# How deep do periodic oxidation stripes show up in the interstitial excess?

## Question

My silicon surface carries parallel oxidation windows that repeat every 2000 nm, and the oxidation runs at 1000 °C. Suppose that the growing oxide injects self-interstitials through the windows, that the whole surface removes the excess with one recombination velocity $v$, and that nothing is lost in the bulk. What is the steady excess at depth $z$, and how deep can the stripes still be told apart? I can match an exponential to a boundary condition, but I would trust the answer more if a method that doesn't presuppose a steady state led to the same formula.

## Answer

Each lateral harmonic of the injection produces its own exponential in depth:

$$
C_n(z)=\frac{g_n\,e^{-k_n z}}{v+D_I k_n},\qquad k_n=\frac{2\pi |n|}{p}.
$$

The mean excess, $n=0$, doesn't change with depth. The root-mean-square lateral contrast falls by at least a factor $e$ for every $p/(2\pi)$ of depth. That length is therefore an e-folding depth, at which part of the contrast remains.

### Conventions

The silicon fills $z>0$, and $x$ runs across the stripes. Let $c=C_I-C_I^*$ be the interstitial concentration minus its equilibrium value, and let $D_I$ be the constant interstitial diffusivity. The injected flux $g(x)$, counted positive into the silicon, has period $p$:

$$
g(x)=\sum_{n=-\infty}^{\infty} g_n e^{iq_nx},\qquad q_n=\frac{2\pi n}{p},\qquad k_n=|q_n|.
$$

The excess is expanded in the same way, with coefficients $C_n$. The surface returns a flux $v\,c(x,0)$ to its sinks, with $v>0$ the same under windows and mask. Flux balance at the surface reads

$$
-D_I\left.\frac{\partial c}{\partial z}\right|_{z=0}=g(x)-v\,c(x,0).
$$

### Derivation 1: harmonics of the steady equation

In the steady state without bulk loss, $c$ obeys

$$
\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}=0 .
$$

Project this on one harmonic by

$$
C_n(z)=\frac1p\int_0^p c(x,z)\,e^{-iq_nx}\,dx .
$$

Two integrations by parts turn $\partial^2c/\partial x^2$ into $-q_n^2C_n$, because the boundary terms cancel over one period. What remains is

$$
C_n''(z)=k_n^2\,C_n(z).
$$

**Case $n\neq0$.** The general solution is $A_ne^{-k_nz}+B_ne^{k_nz}$. An excess that stays bounded at depth requires $B_n=0$. Since $v$ doesn't depend on $x$, the surface condition also splits into separate harmonics:

$$
D_Ik_nA_n=g_n-vA_n
\quad\Longrightarrow\quad
A_n=\frac{g_n}{v+D_Ik_n}.
$$

**Case $n=0$.** The general solution is $A_0+B_0z$. Boundedness gives $B_0=0$, so no net flux runs into the depth. The surface condition becomes $0=g_0-vA_0$, hence $A_0=g_0/v$. This is the same formula at $k_0=0$.

The two terms in the denominator are the two ways to leave the crest of a harmonic at the surface: recombination there, with velocity $v$, and diffusion towards the troughs, with the effective velocity $D_Ik_n$.

### Derivation 2: follow each injected dose in time

Now start with $c=0$ and switch on the constant injection $g(x)$ at time zero. The steady state is to emerge as a limit. At every finite time the excess is taken to vanish as $z\to\infty$.

**Step 1: split off the lateral motion.** Place an areal dose $e^{iq_nx}$ at the surface at $t=0$. Try

$$
e^{iq_nx}\,e^{-D_Ik_n^2t}\,G(z,t).
$$

This satisfies the two-dimensional diffusion equation if $G$ satisfies

$$
\frac{\partial G}{\partial t}=D_I\frac{\partial^2G}{\partial z^2},\qquad
D_I\left.\frac{\partial G}{\partial z}\right|_{0}=v\,G(0,t)\quad(t>0),
$$

and starts as a unit dose at $z=0$. The uniform $v$ lets one function $G$ serve every harmonic.

**Step 2: build $G$ from images.** Let

$$
\varphi(y,t)=\frac{e^{-y^2/(4D_It)}}{\sqrt{4\pi D_It}},\qquad h=\frac{v}{D_I}.
$$

Put a source of strength 2 at the surface and a line of negative image sources at $z=-s$, with weight $2he^{-hs}$:

$$
G(z,t)=2\varphi(z,t)-2h\int_0^\infty e^{-hs}\varphi(z+s,t)\,ds .
$$

Every term solves the diffusion equation. For the surface condition, use $\varphi'(0,t)=0$, where the prime means the derivative with respect to the first argument, and integrate by parts:

$$
\begin{aligned}
\left.\frac{\partial G}{\partial z}\right|_0
&=-2h\int_0^\infty e^{-hs}\varphi'(s,t)\,ds\\
&=2h\varphi(0,t)-2h^2\int_0^\infty e^{-hs}\varphi(s,t)\,ds
=h\,G(0,t).
\end{aligned}
$$

The first term of $G$ contains a unit dose in $z>0$, which contracts to the surface as $t\to0$. The images lie outside the silicon, and their contribution to the dose in $z>0$ tends to zero in the same limit. So $G$ has the required start.

It is also non-negative: $\varphi(z+s,t)\le\varphi(z,t)$ and $\int_0^\infty he^{-hs}ds=1$, so the image term can't exceed the first term.

This solution is unique. The difference $u$ of two solutions for one harmonic starts at zero and obeys

$$
\frac{d}{dt}\,\frac12\int_0^\infty|u|^2dz
=-D_I\int_0^\infty\left(|u_z|^2+k_n^2|u|^2\right)dz-v|u(0,t)|^2\le0,
$$

so it stays zero.

**Step 3: add up all ages.** At time $T$ the silicon contains doses $g_n\,dt$ of every age $t$ from 0 to $T$. Linearity gives

$$
C_n(z,T)=g_n\int_0^T e^{-D_Ik_n^2t}\,G(z,t)\,dt .
$$

**Step 4: one integral.** For $k>0$ and $y\ge0$,

$$
\int_0^\infty e^{-D_Ik^2t}\varphi(y,t)\,dt=\frac{e^{-ky}}{2D_Ik}.
$$

To prove it for $y>0$, set $t=u^2$, $a=k\sqrt{D_I}$ and $b=y/(2\sqrt{D_I})$. The left side becomes $J/\sqrt{\pi D_I}$ with

$$
J=\int_0^\infty e^{-a^2u^2-b^2/u^2}du
=e^{-2ab}\int_0^\infty e^{-(au-b/u)^2}du .
$$

The substitution $u\to b/(au)$ leaves the exponential unchanged and replaces $du$ by $b\,du/(au^2)$. Take half the sum of the two forms, then set $w=au-b/u$:

$$
J=\frac{e^{-2ab}}{2a}\int_0^\infty\left(a+\frac{b}{u^2}\right)e^{-(au-b/u)^2}du
=\frac{e^{-2ab}}{2a}\int_{-\infty}^{\infty}e^{-w^2}dw
=\frac{\sqrt\pi}{2a}\,e^{-2ab}.
$$

Since $2ab=ky$, the stated integral follows. At $y=0$ it is a plain Gaussian integral with the same result.

**Step 5: let $T\to\infty$.** Insert the images into Step 3. The integrands $e^{-hs}e^{-D_Ik_n^2t}\varphi$ are positive, so the order of integration may be exchanged. For $n\ne0$,

$$
\begin{aligned}
\frac{C_n(z,\infty)}{g_n}
&=\frac{e^{-k_nz}}{D_Ik_n}\left[1-h\int_0^\infty e^{-(h+k_n)s}ds\right]\\
&=\frac{e^{-k_nz}}{D_Ik_n}\,\frac{k_n}{h+k_n}
=\frac{e^{-k_nz}}{v+D_Ik_n}.
\end{aligned}
$$

For the mean, replace $k_n$ by a positive number $k$ and let $k$ decrease to zero. Because $G\ge0$, the integrand grows monotonically towards $G$, and monotone convergence gives

$$
\int_0^\infty G(z,t)\,dt=\lim_{k\to0}\frac{e^{-kz}}{v+D_Ik}=\frac1v .
$$

Thus $C_0(z,\infty)=g_0/v$ at every fixed depth, and the second route has reproduced the whole result.

**What the time route adds.** For $n\neq0$, the part still missing at time $T$ is bounded by

$$
|C_n(z,\infty)-C_n(z,T)|
\le |g_n|\,e^{-D_Ik_n^2T}\int_T^\infty G\,dt
\le\frac{|g_n|}{v}\,e^{-D_Ik_n^2T}.
$$

The mean has no such exponential factor. Carrying out the image integral at $z=0$ gives

$$
G(0,t)=\frac{1}{\sqrt{\pi D_It}}-h\,e^{h^2D_It}\,\mathrm{erfc}\!\left(h\sqrt{D_It}\right),
$$

and integrating over time gives

$$
C_0(0,T)=\frac{g_0}{v}\left[1-e^{v^2T/D_I}\,\mathrm{erfc}\!\left(v\sqrt{T/D_I}\right)\right].
$$

### What this means for the stripes

Define the lateral root-mean-square deviation $\sigma(z)$ from the mean. Parseval's theorem gives

$$
\sigma^2(z)=\sum_{n\ne0}\frac{|g_n|^2e^{-2k_nz}}{(v+D_Ik_n)^2}.
$$

Every $k_n$ in this sum is at least $k_1=2\pi/p$. Therefore

$$
\sigma(z)\le e^{-2\pi z/p}\,\sigma(0).
$$

The mean $g_0/v$ is independent of depth, so the relative contrast $K(z)=\sigma(z)/(g_0/v)$ obeys the same bound. To push it to a fraction $\epsilon$ of its surface value, a depth $(p/2\pi)\ln(1/\epsilon)$ suffices.

The surface excess is already smoother than the injection. If recombination balanced injection at each point separately, the harmonics would be $g_n/v$. Lateral diffusion multiplies them by

$$
\frac{1}{1+D_Ik_n/v},
$$

which decreases with $n$ and so rounds the edges of the stripes.

### Numbers for a model of the wafer

Take windows of width $w=$ 1000 nm, centred at $x=0$ and repeated every 2000 nm, with a constant flux $g_w$ inside them and zero outside. Then

$$
g_0=g_w\frac wp,\qquad g_n=\frac{g_w}{\pi n}\sin\frac{\pi nw}{p}\quad(n\neq0).
$$

The temperature enters through $D_I$, $v$ and $g_w$. For the model at 1000 °C these are assumed to be $D_I=$ 10⁻⁸ cm²/s, $v=$ 10⁻⁴ cm/s and $g_w=$ 10¹⁰ cm⁻² s⁻¹. The results below belong to this model.

- The mean excess is $g_0/v=$ 5.00 × 10¹³ cm⁻³.
- The e-folding depth of the fundamental is $p/(2\pi)=$ 318 nm.
- The diffusion velocity of the fundamental is $D_Ik_1=$ 3.14 × 10⁻⁴ cm/s. Its surface amplitude is 0.241 times the value $g_1/v$ of pointwise balance.

The contrast at four depths, with harmonics summed up to $|n|=$ 200, is:

| Depth | $z$ (nm) | $e^{-k_1z}$ | $K(z)$ (%) |
|---|---:|---:|---:|
| surface | 0 | 1 | 22.0 |
| $p/(2\pi)$ | 318 | 0.368 | 8.00 |
| $p/2$ | 1000 | 0.0432 | 0.939 |
| $p$ | 2000 | 0.00187 | 0.0406 |

For $\epsilon=$ 0.01, the sufficient depth is 1470 nm, or 0.733 periods.

Summing the harmonics $C_n(z)\,e^{iq_nx}$ gives the steady excess across the stripes, plotted here over one period at three depths, with $p=$ 2000 nm, $w=$ 1000 nm, $D_I=$ 10⁻⁸ cm²/s and $v=$ 10⁻⁴ cm/s. At the surface the excess already passes smoothly across the window edges. The stripes are still plain at the e-folding depth $p/(2\pi)$, while at $p/2$ the profile is almost flat.

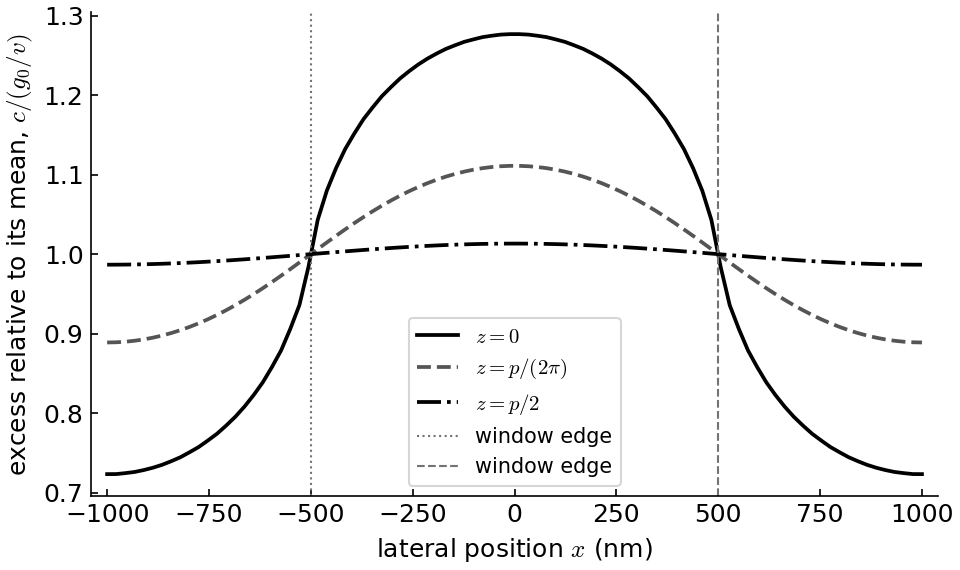

The bound on the fundamental's transient decays with the time constant $1/(D_Ik_1^2)=$ 0.101 s. The mean follows a different law: after 60 s its surface value still lacks 7.22 % of the steady value. In this model the surface pattern therefore settles while the mean is still rising.

### What each route assumes

**Both routes** take a flat, fixed surface, a constant $D_I$, an injection that is periodic in $x$ and constant in time once on, and a surface loss linear in the excess. Two further shared premises shape the formula:

- *Uniform $v$.* If $v$ varied as $v(x)=\sum_m v_me^{iq_mx}$, the $n$th harmonic of the surface loss would be $\sum_m v_{n-m}C_m(0)$. The harmonics would then be coupled, and neither the separate conditions of the first route nor the common $G$ of the second would hold.
- *No bulk loss.* A linear loss $c/\tau$ would change $C_n''=k_n^2C_n$ into $C_n''=\kappa_n^2C_n$ with $\kappa_n^2=k_n^2+1/(D_I\tau)$. In the second route it would multiply each dose by $e^{-t/\tau}$, which makes the same replacement in the time integral. Both then give $g_ne^{-\kappa_nz}/(v+D_I\kappa_n)$, and the mean also decays with depth.

**Derivation 1** additionally assumes that a steady state exists, that it has the period of the injection, and that it is bounded at depth. Boundedness removes the growing exponentials and the linear term in the mean. The route contains no information about the time needed.

**Derivation 2** assumes neither a steady state nor its boundedness. It assumes instead a start without excess, and an excess that vanishes at infinite depth at every finite time. The steady state follows as the limit $T\to\infty$ at fixed $z$, together with the time laws above.